# Does a heater-resistance alarm save furnace time?

A group of identical diffusion furnaces carries an alarm on the heater resistance, the ratio of heater voltage to heater current at a fixed furnace temperature. The alarm is raised when this resistance has risen from its installation value by more than a set fraction. The log does not say which alarms were true. The task is to estimate the fraction of true alarms from the counts, and to decide whether the alarm reduces downtime.

The values below were made for this exercise. In the muted phase nobody saw the alarms. In the active phase every alarm led to a planned stop. Operating hours are summed over all furnaces and exclude stops. Counts are whole numbers, and each downtime is rounded to the nearest 10 h.

| Quantity | Muted phase | Active phase |
|---|---:|---:|
| Operating hours | $U_0=$ 200000 | $U_1=$ 300000 |
| Failure stops | $n_0=$ 204 | $n_1=$ 118 |
| Alarm stops | none | $n_a=$ 394 |
| Total downtime in h | $D_0=$ 4810 | $D_1=$ 5230 |

## 1. Set up the model

The model has these premises:

- Without alarm stops, failures form a Poisson process with constant rate $\lambda$ per operating hour. This rate is the same in both phases.
- In the active phase, each failure is detected independently with probability $d$, the detection fraction. A detected failure is replaced by a planned stop at the same reading of the operating clock.
- False alarms form an independent Poisson process with rate $\varphi$ per operating hour. They leave $\lambda$ unchanged.
- Every failure stop lasts $t_f$. Every alarm stop, true or false, lasts $t_p$.
- The operating hours of both phases were fixed in advance.

The total alarm rate and the precision, which is the long-run true fraction of alarms, are

$$a=\lambda d+\varphi,\qquad p=\frac{\lambda d}{a}\qquad (a>0).$$

**Pause and predict.** Suppose the detection fraction rises while the precision stays fixed. Can this turn a harmful alarm into a useful one?

Write down the downtime per operating hour. Without alarms it is $w_0=\lambda t_f$. With alarms, the missed failures still cost $t_f$ each, and all alarms cost $t_p$ each:

$$w_1=\lambda(1-d)t_f+a\,t_p .$$

Subtract, and use $\lambda d=pa$:

$$w_0-w_1=\lambda d\,t_f-a\,t_p=a\,t_f\,(p-b),\qquad b=\frac{t_p}{t_f}.$$

Since $a$ and $t_f$ are positive, the alarm reduces downtime if and only if

$$\boxed{p>\frac{t_p}{t_f}}$$

So the answer to the prediction is no. At fixed $p$, $\lambda$ and $\varphi/a=1-p$, the alarm rate is $a=\lambda d/p$, so a larger $d$ enlarges the gain or the loss but keeps its sign. If $t_p\ge t_f$, the break-even value is at least 1, and no alarm can reduce downtime because $p\le1$.

The same condition holds for the long-run fraction of calendar time spent down. That fraction is $w/(1+w)$, whose derivative $1/(1+w)^2$ is positive, so it falls exactly when $w$ falls.

## 2. Recover the two stop times

**Pause and predict.** Which phase gives $t_f$ by itself, and what must be subtracted before the other phase gives $t_p$?

Apart from rounding, the downtimes obey

$$D_0=n_0t_f,\qquad D_1=n_1t_f+n_at_p .$$

The muted phase gives $t_f$. The downtime of the missed failures must then be removed from $D_1$. With a hat for an estimate,

$$\hat t_f=\frac{D_0}{n_0},\qquad \hat t_p=\frac{D_1-n_1\hat t_f}{n_a}.$$

The results are $\hat t_f=$ 23.6 h and $\hat t_p=$ 6.21 h. Their ratio is the break-even precision:

$$\hat b=\frac{\hat t_p}{\hat t_f}=\frac{n_0D_1/D_0-n_1}{n_a}.$$

Its value is 0.263.

## 3. Find the precision without labels

**Pause and predict.** Could the active phase alone reveal $p$?

It could not. Let $m$ be the rate of missed failures and $a$ the alarm rate. For any $p$ between 0 and 1, the choice

$$\lambda=m+pa,\qquad d=\frac{pa}{m+pa},\qquad \varphi=(1-p)a$$

reproduces both rates, provided $m>0$. The muted phase removes this freedom because it measures $\lambda$ separately.

Let $r=U_1/U_0$, here 1.50. The muted phase predicts $rn_0$ failures for the active phase if no alarm is acted on. Of these, $n_1$ still occurred. The difference estimates the number of true alarms:

$$\hat\lambda=\frac{n_0}{U_0},\qquad \hat d=1-\frac{n_1}{rn_0},\qquad \hat p=\frac{rn_0-n_1}{n_a}.$$

Insert the data in order:

1. The predicted number of failures is 306.
2. The estimated number of true alarms is 188.
3. The detection fraction is $\hat d=$ 0.614.
4. The precision is $\hat p=$ 0.477.
5. The mean operating time per failure without alarms is $1/\hat\lambda=$ 980 h.

The estimated precision lies above the break-even value, although more than half of the alarms are estimated to be false. The decision now depends on the errors.

## 4. Carry the counting errors through

The thinning theorem for Poisson processes says that missed and detected failures are independent Poisson processes with rates $\lambda(1-d)$ and $\lambda d$. Adding the independent false alarms to the detected failures gives another Poisson process. Hence $n_0$, $n_1$ and $n_a$ are independent Poisson counts with means

$$\mu_0=\lambda U_0,\qquad \mu_1=\lambda(1-d)U_1,\qquad \mu_a=aU_1 .$$

The variance of a Poisson count equals its mean, so the observed count estimates its own variance.

**Pause and predict.** In $\hat p$, which changes of the three counts raise the result?

The first-order change is

$$\delta\hat p=\frac{r\,\delta n_0-\delta n_1-\hat p\,\delta n_a}{n_a}.$$

More muted failures raise $\hat p$. More missed failures lower it, and so do more alarms when $\hat p>0$. Because the counts are independent, their squared contributions add:

$$\sigma_p^2\simeq\frac{r^2n_0+n_1+\hat p^{\,2}n_a}{n_a^2}.$$

For the detection fraction, the relative errors of $n_0$ and $n_1$ combine in the ratio $n_1/(rn_0)=1-\hat d$:

$$\sigma_d\simeq(1-\hat d)\sqrt{\frac1{n_0}+\frac1{n_1}}.$$

The relative standard error of $\hat\lambda$ is $1/\sqrt{n_0}$. The inferred parameters are therefore:

| Parameter | Estimate | Standard error from counting |
|---|---:|---:|
| $\lambda$ in failures per 1000 h | 1.02 | 0.0714 |
| $d$ | 0.614 | 0.0446 |
| $p$ | 0.477 | 0.0655 |

## 5. Treat the downtime errors correctly

**Pause and predict.** The formula for $\hat b$ contains all three counts. Does their Poisson scatter make $\hat b$ uncertain?

Insert the unrounded downtimes from section 2:

$$\frac{n_0(n_1t_f+n_at_p)/(n_0t_f)-n_1}{n_a}=\frac{t_p}{t_f}.$$

The counts cancel. Treating $D_0$ and $n_0$ as independently scattered would count an error that the model does not contain. Within the premise of fixed stop times, rounding is the source of error in $\hat b$.

Let $\varepsilon=$ 5 h be the largest rounding error of either downtime. The linear formulas for the stop times give the bounds

$$|\delta t_f|\le\frac{\varepsilon}{n_0},\qquad |\delta t_p|\le\frac{\varepsilon}{n_a}\left(1+\frac{n_1}{n_0}\right).$$

These are 0.0245 h and 0.0200 h.

The ratio $\hat b$ rises with $D_1$ and falls with $D_0$. Its extremes therefore lie at opposite rounding errors:

$$b_{\pm}=\frac{1}{n_a}\left[n_0\frac{D_1\pm\varepsilon}{D_0\mp\varepsilon}-n_1\right].$$

The interval runs from 0.2624 to 0.2646. Each end is less than one tenth of $\sigma_p$ away from $\hat b$, so counting errors dominate the comparison of $\hat p$ with $\hat b$.

## 6. Decide whether the alarm pays

The comparison can be made without dividing by a random count. Define

$$S=rn_0-n_1-bn_a .$$

**Pause and predict.** What is the mean of $S$ at break-even?

Insert the three Poisson means:

$$\langle S\rangle=U_1\left[\lambda-\lambda(1-d)-ba\right]=aU_1(p-b).$$

The mean is zero at break-even and positive when the alarm reduces downtime. For a fixed $b$, $S$ is linear in the independent counts, so its variance follows without a first-order expansion:

$$\operatorname{Var}S=r^2\mu_0+\mu_1+b^2\mu_a .$$

Replace the means by the counts and $b$ by $\hat b$. Then $S=$ 84.2, with a standard error of 24.6. The estimate lies 3.42 standard errors above zero.

In hours, the result has a direct meaning. Multiplying $S$ by $\hat t_f$ and using the formulas for the stop times gives

$$\hat t_fS=rD_0-D_1 .$$

This is the downtime that the muted phase predicts for $U_1$ operating hours, minus the downtime recorded with alarms. The estimated saving is 1985 h, with a counting standard error of 580 h.

The data thus support a precision above break-even by more than three standard errors. Rounding does not alter this statement: at the upper end $b_+$, $S$ still exceeds three of its standard errors.

The five outcomes $n_0,D_0,n_1,n_a,D_1$ determine the five parameters $\lambda,t_f,d,p,t_p$. No outcome is left over, so reproducing the table from the estimates checks the algebra but does not test the premises.

## 7. Choose the next measurement

**Pause and predict.** To reduce the relative error of the saving, would you double the muted phase or the active phase?

The three contributions to the estimated variance of $S$ are:

| Source | Expression | Value |
|---|---|---:|
| Muted failures | $r^2n_0$ | 459 |
| Missed failures | $n_1$ | 118 |
| Alarm stops | $\hat b^2n_a$ | 27.4 |

The muted failures contribute most. Now suppose that all counts grow in proportion to operating time at the estimated rates.

Doubling $U_0$ doubles $n_0$ and halves $r$. It leaves $S$ unchanged and halves the first contribution. The relative standard error becomes

$$\frac{\sqrt{r^2n_0/2+n_1+\hat b^2n_a}}{S}.$$

Doubling $U_1$ doubles $r$, $n_1$, $n_a$ and $S$. The first contribution to the variance grows fourfold and the other two grow twofold. After division by $(2S)^2$, the relative standard error is

$$\frac{\sqrt{r^2n_0+n_1/2+\hat b^2n_a/2}}{S}.$$

The present relative error is 29.2 %. A doubled muted phase would give 23.0 %, and a doubled active phase 27.4 %. Doubling the muted phase is the better choice here, and it adds fewer operating hours.

## 8. Try a lower alarm threshold

A third phase, also made for this exercise, uses a lower resistance threshold. It has the same $U_1$ operating hours as the active phase and the same $\lambda$, $t_f$ and $t_p$. Its independent counts are $n_1'=$ 110 failure stops and $n_a'=$ 610 alarm stops.

**Pause and predict.** Does the detection fraction rise? Is the new precision above break-even? Is the new threshold better than the old one? Answer all three before reading on.

**Detection.** The new estimate is $1-n_1'/(rn_0)=$ 0.641, which is higher than before.

**Comparison with no alarm.** The new precision is $(rn_0-n_1')/n_a'=$ 0.321. This is still above $\hat b$, so the estimate favours the low threshold over no alarm. The corresponding $S'=rn_0-n_1'-\hat b n_a'$ is 1.43 standard errors above zero, which is weaker evidence than for the old threshold.

**Comparison with the old threshold.** Here the added alarms must pay for themselves. Lowering the threshold avoids $n_1-n_1'$ failure stops and adds $n_a'-n_a$ alarm stops. The downtime saved by the change is

$$t_f(n_1-n_1')-t_p(n_a'-n_a).$$

Since more alarms occurred, this saving is positive if and only if

$$\frac{n_1-n_1'}{n_a'-n_a}>b .$$

The left side is 0.0370, which is below $\hat b$. The estimated detection fraction is higher, yet the estimated downtime is also higher than with the old threshold.

Both thresholds lie above the break-even line through the origin, but the low threshold lies below the parallel line through the old one. The plot shows the estimated number of avoided failures, $rn_0$ minus the failure stops, against the number of alarm stops in $U_1=$ 300000 operating hours. Along each line the downtime is constant, and both lines have the slope $\hat b=$ 0.263.

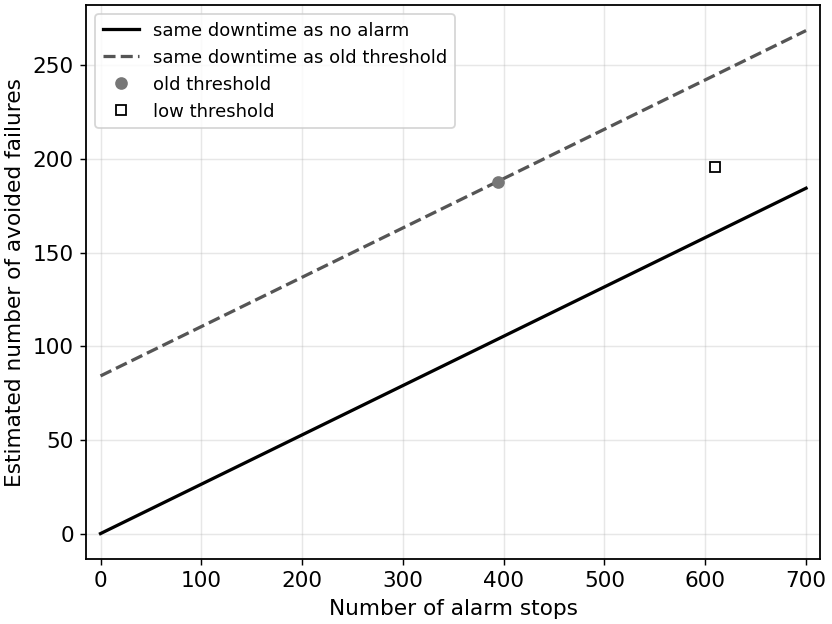

To find the error, define $V=n_1-n_1'-\hat b(n_a'-n_a)$. All four counts are independent, so

$$\sigma_V^2\simeq n_1+n_1'+\hat b^2(n_a+n_a').$$

The result is $V=$ −48.9 with a standard error of 17.3. The muted count has cancelled, and with it the largest contribution to the error of $S$. The estimate lies 2.83 standard errors below zero, in favour of the old threshold.

The two comparisons use the same break-even ratio but different alarms. The precision of all alarms decides between an alarm and none. The true fraction of the added alarms decides between two thresholds.